**Problem: heating of a silicon die on thick copper**

A silicon die of thickness d = 100 µm is attached to thick copper. From t = 0 a uniform, constant flux q = 100 W/cm² enters its free face. Find the temperature rise of that face at t = 0.1 ms and t = 1 ms with a truncation error below 0.01 K, and the corresponding thermal impedances per unit area.

Data and model:

- Silicon: conductivity k₁ = 130 W/(m K) (compiled value, Ioffe Institute); assumed volumetric heat capacity c₁ = 1.6 J/(cm³ K).
- Copper, represented by a model half-space: assumed conductivity k₂ = 400 W/(m K) and assumed volumetric heat capacity c₂ = 3.4 J/(cm³ K).
- Heat flows in one dimension, the properties are constant, the joint has no thermal resistance, and the initial temperature is uniform.

**Solution**

*1. Solve the heat equation in the Laplace domain.* Let x run from the heated face into the die, and let θ be the rise above the initial temperature. Define the diffusivity α = k/c and the effusivity e = √(kc) for each material. With the transform Θ(x,s) = ∫₀^∞ exp(−st) θ(x,t) dt, s > 0, the heat equation becomes sΘ = α ∂²Θ/∂x². Its solution in the die is

Θ₁ = A exp(−px) + B exp(px), p = √(s/α₁).

In the copper, the solution bounded at large depth is

Θ₂ = C exp[−(x − d)√(s/α₂)].

Since k√(s/α) = e√s, the flux condition at x = 0 and the continuity of temperature and flux at x = d read

e₁√s (A − B) = q/s,
A exp(−pd) + B exp(pd) = C,
e₁[A exp(−pd) − B exp(pd)] = e₂C.

Eliminating C from the last two equations gives

B = G A exp(−2pd), G = (e₁ − e₂)/(e₁ + e₂).

The first equation then fixes A, and the transformed surface rise is

Θ₁(0,s) = A + B = [q/(e₁s^(3/2))] [1 + G exp(−2pd)]/[1 − G exp(−2pd)].

*2. Expand into images.* Both effusivities are positive, so |G| < 1 and the geometric series converges:

Θ₁(0,s) = [q/(e₁s^(3/2))] [1 + 2 Σₙ₌₁^∞ Gⁿ exp(−2npd)].

*3. Invert each term.* For a ≥ 0, the function exp(−a√s)/√s is the transform of exp(−a²/4t)/√(πt). Division by s corresponds to integration over time from 0 to t. Define

ierfc(z) = exp(−z²)/√π − z erfc(z), with derivative −erfc(z).

Differentiation with z = a/(2√t) gives

d/dt [2√t ierfc(z)] = [ierfc(z) + z erfc(z)]/√t = exp(−a²/4t)/√(πt).

Because 2√t ierfc(z) vanishes as t → 0, it is the inverse transform of exp(−a√s)/s^(3/2). The n-th image has a = 2nd/√α₁, hence

**θ(0,t) = (2q√t/e₁) [1/√π + 2 Σₙ₌₁^∞ Gⁿ ierfc(nd/√(α₁t))].**

The sum may be inverted term by term because 0 ≤ ierfc(z) ≤ 1/√π for z ≥ 0 and Σ|G|ⁿ converges.

As t → ∞ at fixed d, every ierfc tends to 1/√π. The bracket tends to (1/√π)(1 + G)/(1 − G) = (1/√π)(e₁/e₂), so the leading rise is 2q√(t/π)/e₂, that of the bare substrate.

*4. Insert the material data.*

α₁ = k₁/c₁ = 0.812 cm²/s
e₁ = √(k₁c₁) = 1.44 × 10⁴ J/(m² K s^(1/2))
e₂ = √(k₂c₂) = 3.69 × 10⁴ J/(m² K s^(1/2))
G = −0.438

Here G is negative, so the images alternate in sign. Their magnitudes decrease with n, since |G| < 1 and ierfc decreases. The truncation error is therefore smaller than the first omitted image.

*5. Evaluate at t = 0.1 ms.* The argument scale is d/√(α₁t) = 1.11, and the prefactor is 2q√t/e₁ = 1.39 K. The direct term and the first image give

θ = (0.782 − 0.043) K = 0.739 K.

The omitted second image is 0.175 mK, which meets the tolerance.

*6. Evaluate at t = 1 ms.* Now d/√(α₁t) = 0.351 and 2q√t/e₁ = 4.39 K. Three images are needed:

θ = (2.474 − 1.080 + 0.201 − 0.031) K = 1.563 K.

The omitted fourth image is 4.03 mK, again within the tolerance.

*7. Form the impedances.* The thermal impedance per unit area is θ(0,t)/q:

| Time | Surface rise | Impedance per unit area |
|---|---|---|
| 0.1 ms | 0.739 K | 0.739 K mm²/W |
| 1 ms | 1.56 K | 1.56 K mm²/W |

The direct term alone is the rise of a silicon half-space. Relative to it, the model copper lowers the surface temperature by 0.0429 K at 0.1 ms and by 0.911 K at 1 ms.

The plot below shows the surface rise against time for d = 100 µm and q = 100 W/cm², together with the rises of a silicon half-space and of bare copper. The die follows the silicon line at early times, departs from it visibly around t = d²/α₁ = 0.123 ms, and approaches the copper line from above at late times.

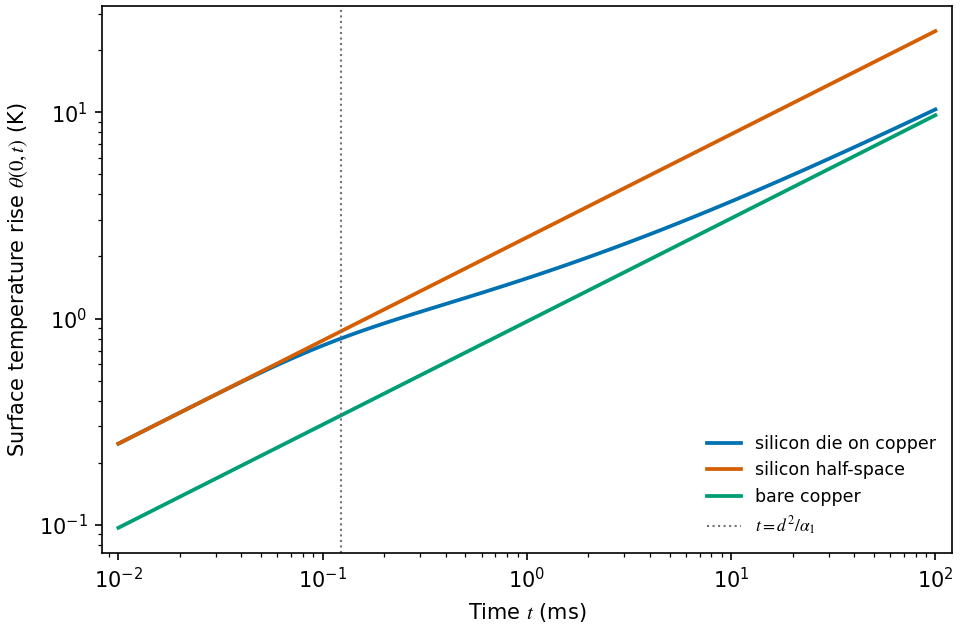

